# Diffusion width of a drifting charge cloud: limits and scaling

## Premises

I take a slab $0<s<d$, with the depth $s$ measured from the collecting plane. The total potential drop across it has magnitude $V$ and the polarity that drives the carriers of interest toward $s=0$. These carriers have charge $+q$ or $-q$, with $q>0$, and start from one point at depth $z$. My reference model has four premises.

1. The field is normal to the slab and has the uniform magnitude $E=V/d$. There is no magnetic field.
2. The carriers are nondegenerate, have the lattice temperature $T$, and move by drift and isotropic diffusion with constant mobility $\mu$. The drift speed is $v=\mu E$, and the Einstein relation gives $D=\mu k_BT/q$.
3. The carriers do not interact, recombine or become trapped.
4. The plane $s=0$ absorbs a carrier on first arrival, and the back face $s=d$ reflects it.

The width $\sigma$ is the rms value of one lateral coordinate $x$ of the arrival point, so the rms radius is $\sqrt2\,\sigma$. After solving this model I relax its premises one at a time.

The numbers are for a silicon hybrid pixel sensor with $d$ = 300 µm, $V$ = 200 V and $T$ = 293 K. The thermal voltage is $k_BT/q$ = 25.2 mV and the field is 6670 V/cm. For the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ I take the static value $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute, listed for 300 K) and use it unchanged at $T$.

## What dimensions decide

The problem relates six quantities: $\sigma$, $z$, $d$, $V$, $k_BT/q$ and $\mu$. They contain three dimensions, namely length, voltage and time, so there are three dimensionless groups. Time appears in $\mu$ and in none of the other five. No group can therefore contain the mobility, and

$$\frac{\sigma}{d}=F(\zeta,u),\qquad \zeta=\frac zd,\qquad u=\frac{qV}{k_BT}=\frac d\ell,\qquad \ell=\frac{k_BT}{qE}=\frac Dv .$$

The length $\ell$ is the distance over which a carrier's potential energy changes by $k_BT$. In the setting $\ell$ = 37.9 nm and $u$ = 7920.

Reversing both the charge and the polarity leaves the drift velocity unchanged, so the sign of the carrier drops out as well. Electrons and holes released at the same distance from their respective collecting planes arrive with the same width.

Next I move the back face to infinity at fixed $E$. A descent through $z_1+z_2$ then consists of two independent descents, through $z_1$ and through $z_2$, whose lateral variances add. Hence $\sigma^2$ is proportional to $z$. The remaining length is $\ell$, so $\sigma^2$ is a pure number times $\ell z$.

## The reference width

Lateral motion is independent of motion in depth. For a given arrival time $t$, the coordinate $x$ is Gaussian with variance $2Dt$. Averaging over arrival times gives

$$\sigma^2=2D\tau,\qquad \chi(k,z)\equiv\langle e^{ikx}\rangle=\langle e^{-Dk^2t}\rangle, \tag{1}$$

where $\tau=\langle t\rangle$. The backward Kolmogorov equation for the last average is $D\chi''-v\chi'=Dk^2\chi$, with primes denoting derivatives with respect to $z$. In the half-space, the bounded solution with $\chi=1$ at $z=0$ is

$$\ln\chi=-\frac{z}{2\ell}\left(\sqrt{1+4k^2\ell^2}-1\right)=-\ell z\,k^2+\ell^3z\,k^4-\dots \tag{2}$$

I compare this with the cumulant expansion $\ln\chi=-\kappa_2k^2/2+\kappa_4k^4/24-\dots$ and read off $\kappa_2=2\ell z$ and $\kappa_4=24\ell^3z$. The reference width is therefore

$$\boxed{\;\sigma_0=\sqrt{2\ell z}=\sqrt{\frac{2k_BT\,z\,d}{qV}}\;} \tag{3}$$

By Eq. (1) this corresponds to $\tau=z/v$. A higher mobility speeds up the spreading and shortens the transit by the same factor.

For a full transit, $z=d$, Eq. (3) becomes $\sigma_0=d\sqrt{2/u}$, which is 4.77 µm in the setting. The full-transit width grows as $d$ at fixed voltage and as $\sqrt d$ at fixed field. Temperature and bias enter through the ratio $T/V$, so halving the width at fixed temperature takes four times the bias.

## Depth: the shape of the cloud

In the half-space Eq. (3) holds for any $z/\ell$, but the shape of the distribution depends on this ratio.

**Large depth, $z\gg\ell$.** The function $\chi$ decays at $k\sim1/\sigma_0$, where $k\ell\ll1$ and the first term of the series in Eq. (2) dominates. The cloud is Gaussian, and the leading correction is the excess kurtosis

$$\frac{\kappa_4}{\kappa_2^2}=\frac{6\ell}{z}.$$

**Small depth, $z\ll\ell$.** Now $\chi$ decays at $k\sim1/z$, where $k\ell\gg1$ and

$$\ln\chi=-z|k|+\frac{z}{2\ell}+\dots$$

The first term is the transform of a Lorentzian of half-width $z$, which does not depend on the field. The second multiplies this core by $1+z/2\ell$. The rms width $\sqrt{2\ell z}$ is much larger than $z$ in this regime, so the variance comes from the tails.

I place the crossover where $\sigma_0=z$, that is, at $z=2\ell$ = 75.7 nm. The following depths all lie on the Gaussian side.

| $z$ (µm) | $\sigma_0$ (µm) | Excess kurtosis |
|---|---|---|
| 10 | 0.870 | 0.0227 |
| 150 | 3.37 | 0.00151 |
| 300 | 4.77 | 7.57 × 10⁻⁴ |

**A source of finite width.** An independent initial lateral offset with rms value $\sigma_i$ adds its variance, so $\sigma^2=\sigma_0^2+\sigma_i^2$. The two limits are $\sigma\simeq\sigma_0(1+\sigma_i^2/2\sigma_0^2)$ for deep deposits and $\sigma\simeq\sigma_i(1+\sigma_0^2/2\sigma_i^2)$ for shallow ones. They cross at $z=\sigma_i^2/2\ell$. For an assumed $\sigma_i$ = 1 µm, this depth is 13.2 µm.

**A track through the slab.** For a particle that crosses at normal incidence and deposits charge uniformly, I average the half-space moments over $0<z<d$. The second moment is $\ell d$, giving a width of 3.37 µm. The fourth moment is the average of $3\kappa_2^2+\kappa_4$, which is $4\ell^2d^2+12\ell^3d$. The excess kurtosis is thus $1+12/u$. It tends to 1 at high bias, so the summed profile of a track remains non-Gaussian even when the cloud from each depth is Gaussian.

## Bias: from free diffusion to drift

Equation (3) diverges as $V\to0$, so at low bias I have to restore the back face. For later use I let the field depend on depth and define $\phi(s)=(q/k_BT)\int_0^sE(s')\,ds'$. The mean arrival time obeys the backward equation

$$\tau''-\phi'\tau'=-\frac1D,\qquad \tau(0)=0,\qquad \tau'(d)=0 .$$

With the integrating factor $e^{-\phi}$ and Eq. (1), I obtain

$$\sigma^2=2\int_0^z ds\int_s^d ds'\,e^{\phi(s)-\phi(s')}. \tag{4}$$

The mobility cancels for any field profile $E(s)$. For the uniform field, $\phi=us/d$ and

$$\frac{\sigma^2}{d^2}=\frac{2\zeta}{u}-\frac{2}{u^2}\left[e^{-u(1-\zeta)}-e^{-u}\right]. \tag{5}$$

**Small bias, $u\ll1$.** Expanding the exponentials cancels the $1/u$ term and leaves

$$\frac{\sigma^2}{d^2}=\zeta(2-\zeta)-\frac u3\left[1-(1-\zeta)^3\right]+O(u^2).$$

For a full transit this gives $\sigma\simeq d(1-u/6)$. At zero field the width is set by the geometry and does not depend on temperature.

**Large bias, $u\gg1$.** The first term of Eq. (5) is $\sigma_0^2/d^2$. The second is a reduction that falls off exponentially, over the length $\ell$, as the starting point moves away from the back face. Relative to $\sigma_0^2$ it equals $e^{-u}(e^{u\zeta}-1)/(u\zeta)$, which increases with $\zeta$ and so stays below $1/u$ throughout the slab. For a full transit, $\sigma\simeq\sigma_0(1-1/2u)$.

**Crossover.** The full-transit asymptotes $d$ and $d\sqrt{2/u}$ meet at $u=2$, that is, at $V=2k_BT/q$ = 50.5 mV. There Eq. (5) gives $\sigma/d$ = 0.753. At the operating bias the back face lowers the width by a fraction 6.31 × 10⁻⁵.

## Space charge: a sloping field

I now replace premise 1 by a depleted slab with a uniform net density $N_s$ of fixed charges. Poisson's equation gives

$$E(s)=\frac Vd\left[1+\eta\left(1-\frac{2s}{d}\right)\right],\qquad |\eta|=\frac{V_d}{V},\qquad V_d=\frac{qN_sd^2}{2\varepsilon}.$$

Here $V_d$ is the full-depletion voltage, and I require $V\ge V_d$. I count $\eta$ as positive when the field is strongest at the collecting plane.

Where $|\phi''|\ll\phi'^2$ and $d-s\gg1/\phi'$, the inner integral of Eq. (4) reduces to $1/\phi'=k_BT/qE(s)$. The outer integral then gives

$$\frac{\sigma^2}{\sigma_0^2}=\frac{1}{2\eta\zeta}\ln\frac{1+\eta}{1+\eta-2\eta\zeta}. \tag{6}$$

**Weak space charge, $|\eta|\ll1$.** The expansion of Eq. (6) is

$$\frac{\sigma^2}{\sigma_0^2}=1-\eta(1-\zeta)+\eta^2\left(1-2\zeta+\tfrac43\zeta^2\right)+\dots$$

For a partial transit the correction is of first order, and it narrows the cloud when the path lies on the strong-field side. For a full transit the first-order term vanishes, and Eq. (6) becomes $\operatorname{artanh}(\eta)/\eta=1+\eta^2/3+\dots$ I define the crossover by a doubling of this full-transit variance, which occurs at $|\eta|$ = 0.958.

**The depletion limit, $|\eta|\to1$.** The full-transit form diverges logarithmically because the field vanishes at one face, where the condition $|\phi''|\ll\phi'^2$ is violated. I return to Eq. (4) with $z=d$, put $s'=s+ad$, and integrate over $s$ first:

$$\frac{\sigma^2}{\sigma_0^2}=\int_0^1\frac{e^{-ua(1-\eta+\eta a)}-e^{-ua(1+\eta-\eta a)}}{2\eta a}\,da. \tag{7}$$

This expression is even in $\eta$. For $u(1-|\eta|)^2\gg1$, the terms in $a^2$ drop out of the exponents and Frullani's integral returns $\operatorname{artanh}(\eta)/\eta$.

At $\eta=1$ and large $u$, the two exponents are $-ua^2$ and, to leading order, $-2ua$. I cut the integral at a small lower limit $a_0$ and extend the upper limit to infinity. This gives $\tfrac14\mathrm E_1(ua_0^2)-\tfrac12\mathrm E_1(2ua_0)$, where the exponential integral behaves as $\mathrm E_1(y)\simeq-\gamma-\ln y$ for small $y$ and $\gamma$ is Euler's constant. The cutoff cancels, leaving

$$\frac{\sigma^2}{\sigma_0^2}\simeq\frac{\ln 4u+\gamma}{4}. \tag{8}$$

Diffusion therefore keeps the width finite. The logarithm $\tfrac12\ln[2/(1-|\eta|)]$ of the drift formula reaches this ceiling at $1-|\eta|=e^{-\gamma/2}/\sqrt u$, which is 0.00842 at the operating bias.

**Numbers.** For an assumed $N_s$ = 10¹² cm⁻³, the model has $V_d$ = 69.6 V and $|\eta|$ = 0.348. The full-transit width is 4.87 µm. From mid-depth the width is 3.12 µm for positive $\eta$ and 3.74 µm for negative $\eta$, against 3.37 µm in the uniform field. A slab doped so that $V_d$ equals the operating bias would have, by Eq. (8), a full-transit width of 7.88 µm.

**Thickness scaling.** Substituting $V=V_d/|\eta|$ in Eq. (3) at $z=d$ gives

$$\sigma_0=2\sqrt{|\eta|}\,L_D,\qquad L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N_s}},$$

with the Debye length $L_D$ = 4.04 µm for the assumed doping. Within the range of Eq. (6), slabs of equal doping run at the same multiple of their depletion voltage have the same full-transit width, whatever their thickness.

## Cloud charge: repulsion against diffusion

I return to the uniform field and let $N\gg1$ carriers of one sign repel each other through their mean field. In this model the cloud moves in an unbounded dielectric, without the opposite carriers or image charges. I evaluate its width at $t=z/v$, which presumes $\sigma\ll z$. The new length and the new group are

$$\lambda=\frac{q^2}{4\pi\varepsilon k_BT},\qquad g=\frac{N\lambda}{\sigma_0},$$

with $\lambda$ = 4.87 nm in the setting.

In the drifting frame the cloud is spherical. Let $M(r,t)$ be the fraction of the carriers inside radius $r$. By Gauss's law the outward drift speed is $DN\lambda M/r^2$, and the continuity equation becomes

$$\partial_tM=D\left(\partial_r^2M-\frac2r\,\partial_rM\right)-\frac{DN\lambda}{r^2}\,M\,\partial_rM. \tag{9}$$

Time enters through the product $Dt=\sigma_0^2/2$, so the arrival width is still independent of mobility and sign. Integration by parts gives the moment equations

$$\frac{d\langle r^2\rangle}{dt}=6D+2DN\lambda\left\langle\frac Mr\right\rangle,\qquad \frac{d\langle r^3\rangle}{dt}=12D\langle r\rangle+\frac32DN\lambda. \tag{10}$$

In the second I have used $\langle M\rangle=\int M\,dM=1/2$. The width per axis follows from $\sigma^2=\langle r^2\rangle/3$.

**Small charge, $g\ll1$.** To first order I evaluate the repulsion term on the unperturbed Gaussian, for which $\langle M/r\rangle=1/(2\sqrt\pi\,\sigma_0)$. The first of Eqs. (10) becomes

$$\frac{d\sigma^2}{d\sigma_0^2}=1+\frac{N\lambda}{6\sqrt\pi\,\sigma_0}.$$

Integration gives $\sigma^2=\sigma_0^2+N\lambda\sigma_0/(3\sqrt\pi)$. The early stage with $\sigma_0\lesssim N\lambda$, during which the cloud is not yet Gaussian, contributes a variance of order $(N\lambda)^2$, which is of second order in $g$. To first order, then,

$$\sigma\simeq\sigma_0+\frac{N\lambda}{6\sqrt\pi}. \tag{11}$$

The leading correction is an added length that is independent of depth and bias and proportional to $N/T$.

**Large charge, $g\gg1$.** Without diffusion each shell keeps its value of $M$ and obeys $r^2\dot r=DN\lambda M$. Hence $M=r^3/R^3$, a uniform ball, with

$$R^3=3DN\lambda t=\frac{3Nq\,z\,d}{4\pi\varepsilon V},\qquad \sigma^2=\frac{R^2}{5}.$$

The temperature has dropped out, and the exponent of $z/V$ has changed from $1/2$ to $1/3$.

To find the leading correction, I note that the diffusion term of Eq. (9) vanishes for $M\propto r^3$. Diffusion therefore changes $M$ in an edge layer around $r=R$, of thickness of order $\sqrt{Dt}\ll R$. Let $A=-\int\Delta M\,dr$ measure this change. Since $\langle r^n\rangle=\int nr^{n-1}(1-M)\,dr$, each moment shifts at leading order by $nR^{n-1}A$.

The second of Eqs. (10), with $\langle r\rangle=3R/4$ and $R\propto t^{1/3}$, gives a shift in $\langle r^3\rangle$ of $\tfrac{27}{4}DRt$. Thus $A=9Dt/4R$, and $\langle r^2\rangle$ shifts by $\tfrac92Dt$. The first of Eqs. (10) provides a check. The average $\langle M/r\rangle=\int M^2/(2r^2)\,dr$ changes by $-A/R^2$, which requires $d(2RA)/dt=6D-2DN\lambda A/R^2$, and the same $A$ satisfies this. The result is

$$\sigma^2\simeq\frac{R^2}{5}+\frac34\sigma_0^2=\sigma_0^2\left[\frac15\left(\frac{3g}{2}\right)^{2/3}+\frac34\right]. \tag{12}$$

The coefficient of $\sigma_0^2$ is below 1 because diffusion moves charge outward and so weakens the repulsion.

**Crossover and numbers.** The pure repulsion width $R/\sqrt5$ equals $\sigma_0$ at $g_\times=\tfrac23\,5^{3/2}$ = 7.45. For a full transit in the setting this means $N$ = 7290 carriers. A cloud of 1000 carriers has $g$ = 1.02, and Eq. (11) gives 5.23 µm. A cloud of 100000 carriers has $g$ = 102, and Eq. (12) gives 12.1 µm, against 11.4 µm from repulsion alone. Since $g\propto NV^{1/2}T^{-3/2}(zd)^{-1/2}$, raising the bias or cooling the sensor moves a given cloud toward the repulsion regime.

## Field-dependent mobility

The cancellation in Eq. (3) rests on $D/v=k_BT/qE$. To see how it depends on premise 2, I assume a model velocity law

$$v=\frac{\mu E}{1+E/E_c},$$

while holding $D$ at its low-field value $\mu k_BT/q$. In the half-space with a uniform field, $\tau=z/v$ still holds, and Eq. (1) gives

$$\sigma^2=\sigma_0^2\left(1+\frac{E}{E_c}\right)=\sigma_0^2+\sigma_\infty^2,\qquad \sigma_\infty^2=\frac{2k_BTz}{qE_c}. \tag{13}$$

For $E\ll E_c$ the width is $\sigma\simeq\sigma_0(1+E/2E_c)$. For $E\gg E_c$ it approaches a floor, $\sigma\simeq\sigma_\infty(1+E_c/2E)$. The crossover lies at $V=E_cd$. The low-field mobility still cancels, but two carrier types with different $E_c$ now arrive with different widths.

With an assumed $E_c$ = 20000 V/cm, the model's crossover is at 600 V. Its full-transit width at the operating bias is 5.50 µm, and its floor is 2.75 µm.

## Pixel pitch: charge sharing

I take a Gaussian cloud of width $\sigma$ arriving on square pixels of pitch $p$, with the starting point uniformly distributed over one pixel. Each carrier is counted by the pixel on which it lands. A lateral displacement $x$ leaves it in the starting column with probability $1-|x|/p$ for $|x|<p$, and with probability zero otherwise. Averaging over the Gaussian, with $w=\sigma/p$, gives

$$P(w)=\operatorname{erf}\frac{1}{\sqrt2\,w}-\sqrt{\frac2\pi}\,w\left(1-e^{-1/2w^2}\right). \tag{14}$$

The two axes are independent, so the mean fraction of the charge collected by the starting pixel is $P^2$.

For $w\ll1$, dropping terms that contain the factor $e^{-1/2w^2}$ leaves the shared fraction

$$1-P^2\simeq2\sqrt{\frac2\pi}\,w-\frac2\pi w^2 .$$

With $\sigma=\sigma_0$, its leading term scales as $\sqrt{Tzd/V}/p$. For $w\gg1$, expanding the Gaussian across the pixel gives

$$P^2\simeq\frac{1}{2\pi w^2}\left(1-\frac{1}{6w^2}\right).$$

I define the crossover by $P^2=1/2$, and Eq. (14) puts it at $w$ = 0.368. For the reference full-transit cloud this corresponds to a pitch of 13.0 µm. With an assumed pitch of 50 µm, $w$ = 0.0953, and on average 14.6 % of the charge lands outside the starting pixel.

## Where the setting lies

The table lists each change to the full-transit width $\sigma_0$ = 4.77 µm, with one effect included at a time. The rows for source width, space charge and velocity law rest on the assumed parameters, and the repulsion row is the first-order result for 1000 carriers.

| Effect | Group | Value | Crossover | Change in $\sigma$ (%) |
|---|---|---|---|---|
| Back face | $u$ | 7920 | 2 | −0.00631 |
| Source width | $\sigma_i/\sigma_0$ | 0.210 | 1 | 2.18 |
| Space charge | $V_d/V$ | 0.348 | 0.958 | 2.16 |
| Repulsion | $g$ | 1.02 | 7.45 | 9.62 |
| Velocity law | $E/E_c$ | 0.333 | 1 | 15.5 |

Every group lies on the side of its crossover where Eq. (3) is the leading term. The back face gives the smallest change in magnitude, and the assumed velocity law gives the largest.

Lowering the bias increases $1/u$ and $V_d/V$. The model reaches the depletion limit at 69.6 V, before the thermal crossover at 50.5 mV. Raising the bias increases $\sigma_i/\sigma_0$ and $g$ as $V^{1/2}$, and $E/E_c$ as $V$. These groups reach their crossovers at 4540 V, 1.06 × 10⁴ V and 600 V respectively, so the velocity law is met first. For these model parameters, the law $\sigma\propto V^{-1/2}$ is the leading behaviour in a window bounded by $V_d$ below and $E_cd$ above, and the operating bias of 200 V lies inside it.

The plot below shows the full-transit width against bias, starting just above $V_d$, for $d$ = 300 µm and $T$ = 293 K, with the assumed $N_s$ = 10¹² cm⁻³, $E_c$ = 20000 V/cm and $\sigma_i$ = 1 µm included one at a time. On the logarithmic axes the reference law is a straight line of slope $-1/2$, from which space charge lifts the width steeply as the bias falls toward $V_d$. At high bias the velocity law bends the width toward the floor $\sigma_\infty$ = 2.75 µm, well before the source width causes a comparable departure.

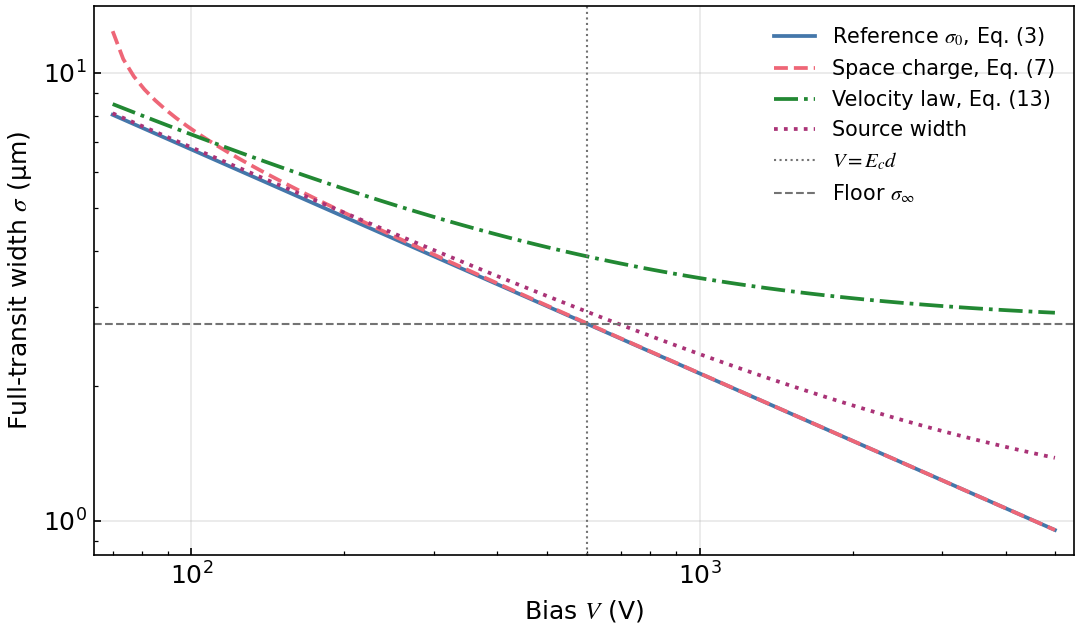

